Flattening a bowed wafer: what the small-bow assumption changes

A film of stress S and thickness t covers one face of a wafer of thickness h and radius R. Tensile S is positive. The deflection w points toward the film side, and curvature is positive when the wafer is concave toward the film. All strains are measured from the bare wafer.

Premises: the bare wafer is flat, weightless and isotropic, with Young modulus E, Poisson ratio ν and biaxial modulus M = E/(1−ν). The film is uniform out to the edge, and it is thin enough that its stiffness and the offset of its mid-plane from the wafer surface are dropped. The free shape is axisymmetric. The chuck makes the wafer flat without exerting any in-plane force, and stress normal to the wafer is set to zero.

STEP 1. The small-bow result

The film pulls with a force St per unit length, acting at height h/2 above the wafer's mid-plane.

Predict: which part of the wafer's response survives on the chuck, the uniform strain or the bending?

The uniform strain survives. For a free wafer with small bow, the balances of force and moment are

M h e + S t = 0
M h³ K₀/12 = S t h/2

so that

e = −S t/(M h)
K₀ = 6 S t/(M h²)

The film-side surface of the free wafer has strain e − K₀h/2 = −4St/(Mh). Flattening removes the bending term and leaves e. Hence the chucked strain is one quarter of the free surface strain, and

e = −K₀h/6.

STEP 2. Find the assumption

A flat disc cannot become a spherical cap by bending alone: its circles and radii no longer fit together without stretching. Let θ = dw/dr be the slope. To second order in slope, the mid-plane strains are

ε_r = du/dr + θ²/2
ε_θ = u/r

where u is the radial displacement. Step 1 dropped θ²/2.

Predict: does restoring this term change the chucked strain e, or the curvature of the free wafer?

It changes the curvature. On the chuck θ = 0, so the restored term vanishes and e = −St/(Mh) stands. The assumption enters where e is inferred from the free wafer's shape.

STEP 3. The stretching forces

Let N_r and N_θ be the total in-plane forces per unit length, film included. Equilibrium requires N_θ = d(rN_r)/dr. Eliminating u from the two strains gives

d[r(N_θ − νN_r)]/dr − (N_r − νN_θ) = −E h θ²/2.

For the first correction, put θ = K₀r on the right. With N_r = 0 at the free edge, the solution regular at the centre is

N_r = (E h K₀²/16)(R² − r²)
N_θ = (E h K₀²/16)(R² − 3r²)

Predict: what are the signs of N_θ at the centre and at the edge?

The centre is in tension and the edge is in hoop compression, whichever sign S has, because K₀ enters squared.

STEP 4. The corrected curvature

With bending stiffness D = E h³/[12(1−ν²)], vertical and moment balance of the unloaded plate give

D(θ″ + θ′/r − θ/r²) = N_r θ.

The film's moment St h/2 is uniform, so it enters through the edge condition D(θ′ + νθ/r) = St h/2 at r = R. Write θ = K₀r + θ₁. The first-order part obeys the same equation with N_r K₀r on the right, and θ₁′ + νθ₁/r = 0 at the edge. Its solution is

θ₁ = [3(1−ν²)K₀³/(4h²)] × [R²r³/8 − r⁵/24 − (2+ν)R⁴r/(12(1+ν))].

The curvature now varies with radius, so a definition is needed. Let Kₐ be the area average of the mean curvature (θ′ + θ/r)/2. Integration over the disc gives Kₐ = θ(R)/R, and therefore

Kₐ = K₀(1 − q)
q = (1−ν)[K₀R²/(4h)]²

Predict: will −Kₐh/6 overstate or understate the size of the chucked strain?

It understates it, since stretching resists the bow and makes |Kₐ| smaller than |K₀|. Solving for K₀ to the same order gives the corrected rule:

e = −(Kₐh/6) × {1 + (1−ν)[KₐR²/(4h)]²}.

Check by energy. For a trial shape θ = kr, the energy per unit area is

U = (M h³k²/12)[1 + q(k)/2] − S t h k

where q(k) is q with k in place of K₀. Setting dU/dk = 0 gives k[1 + q(k)] = K₀, which has the same first correction.

STEP 5. What happens to "one quarter"?

The area average of N_r + N_θ is zero, because (N_r + N_θ)r = d(r²N_r)/dr and N_r vanishes at the edge. The average mid-plane strain of the free wafer is therefore still e.

Predict: does the ratio of chucked strain to average free surface strain rise or fall?

The average film-side strain is e − Kₐh/2 = e(4 − 3q). The ratio becomes 1/(4 − 3q), or (1/4)(1 + 3q/4) to first order. It rises.

STEP 6. An amorphous carbon hard mask on silicon

Take a (001) silicon wafer with h = 0.775 mm and R = 150 mm. Setting the normal stress to zero in cubic elasticity gives

M = C₁₁ + C₁₂ − 2C₁₂²/C₁₁.

The compiled values C₁₁ = 165.64 GPa and C₁₂ = 63.94 GPa (Oses 2018) yield M = 180 GPa. The non-uniform stretching also needs ν; the model treats the wafer as isotropic with an assumed ν = 0.2. The mask is assumed to have t = 1000 nm and S = −0.4 GPa, which is compressive.

Predict: does the chucked wafer expand or shrink?

It expands, because S is negative. With the centre held fixed, the displacement at the edge is eR. The model gives:

Chucked strain e: 2.86 ppm
Edge displacement eR: 429.6 nm
Small-bow curvature K₀: −0.0222 m⁻¹
Relative correction q: 2.07 %
Average curvature Kₐ: −0.0217 m⁻¹
Edge displacement from −KₐhR/6: 420.7 nm
Edge displacement from the corrected rule: 429.1 nm

Using the average curvature without the correction thus misses 8.9 nm of displacement at the wafer edge. The corrected rule recovers more than nine tenths of that shortfall.

Last prediction: if the film force St doubles, what happens to the missed displacement?

The relative correction q grows as (St)² and eR grows as St, so to first order the missed displacement grows as (St)³: it becomes eight times as large, 71 nm.

Film thickness t is varied in the plot, at fixed S = −0.4 GPa, h = 0.775 mm, R = 150 mm and ν = 0.2; the curves show how far each rule, applied to the first-order Kₐ, falls short of the edge displacement eR. Without the correction the shortfall climbs steeply as the film thickens. The corrected rule stays much closer to eR, but its own shortfall also becomes visible for the thickest films.

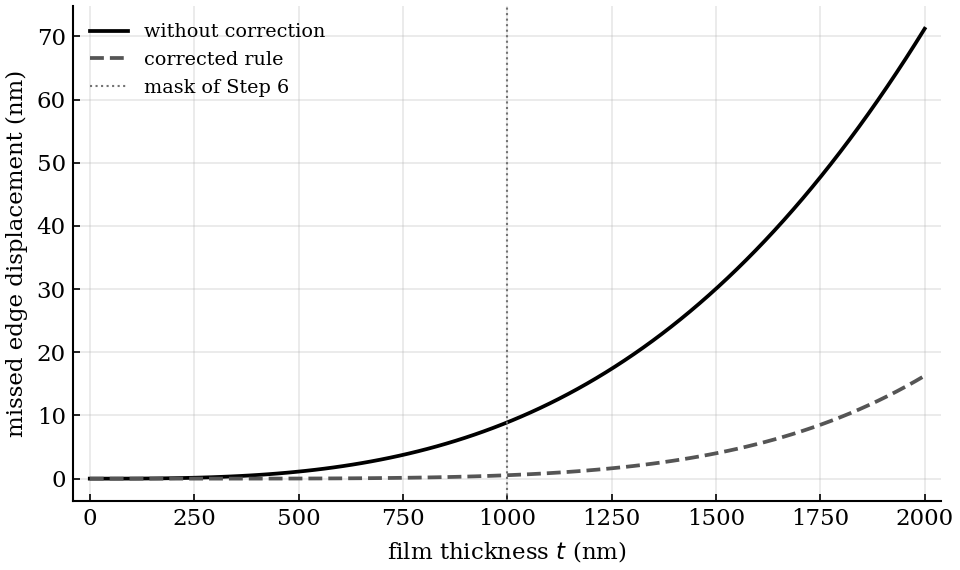

